# Plan: the response part of screened exchange in a density wave

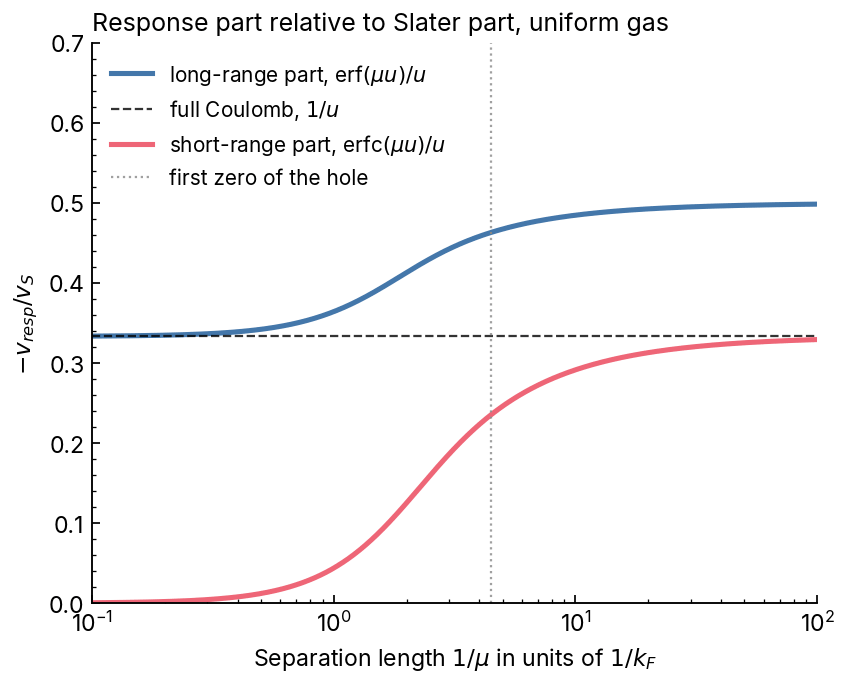

Many expect screened exchange to inherit the Coulomb rule of the uniform gas: the exchange potential $v_x$ is two thirds of the Slater part $v_S$, the potential of the exchange hole. The salmon curve rules this out. It shows how much of $v_S$ is cancelled by the response part $v_{resp}$, which arises because the hole changes shape with density.

**What the curve predicts.** Fix the screening parameter $\mu$ and let the density vary slowly. The horizontal axis is then the local Fermi wave number $k_F$ divided by $\mu$, so denser regions lie further right. Take a trough with $k_F=\mu$ and a crest with $k_F=2\mu$, eight times denser. Read the salmon curve at 1 and 2 and subtract each reading from one: this gives the local $v_x/v_S$. A fixed factor of two thirds makes the potential too weak by about 30% in the trough and a quarter at the crest. No single replacement factor serves both.

The reason lies at short distance. A tightly screened interaction samples the hole only near contact, where exchange alone fixes the pair function at ½ for any density. A longer reach also samples the hole's contraction.

**Calculation**

1. Generate closed-shell Kohn–Sham orbitals in a periodic potential that produces this trough and crest. Leave out correlation, as the figure does.
2. Compute $v_S$ from the orbitals with $\mathrm{erfc}(\mu u)/u$, where $u$ is the electron separation.
3. Solve the optimized-effective-potential equation for $v_x$ with the same interaction, then subtract $v_S$.
4. Compare crest-to-trough differences, since fixed electron number leaves $v_x$ undetermined by a constant.
5. Repeat with shorter wavelengths, keeping the density range fixed.

**Decision.** At long wavelength the results must approach the salmon curve's prediction; if they don't, check the numerics. The wavelength at which they depart from it marks where a local response correction stops being adequate.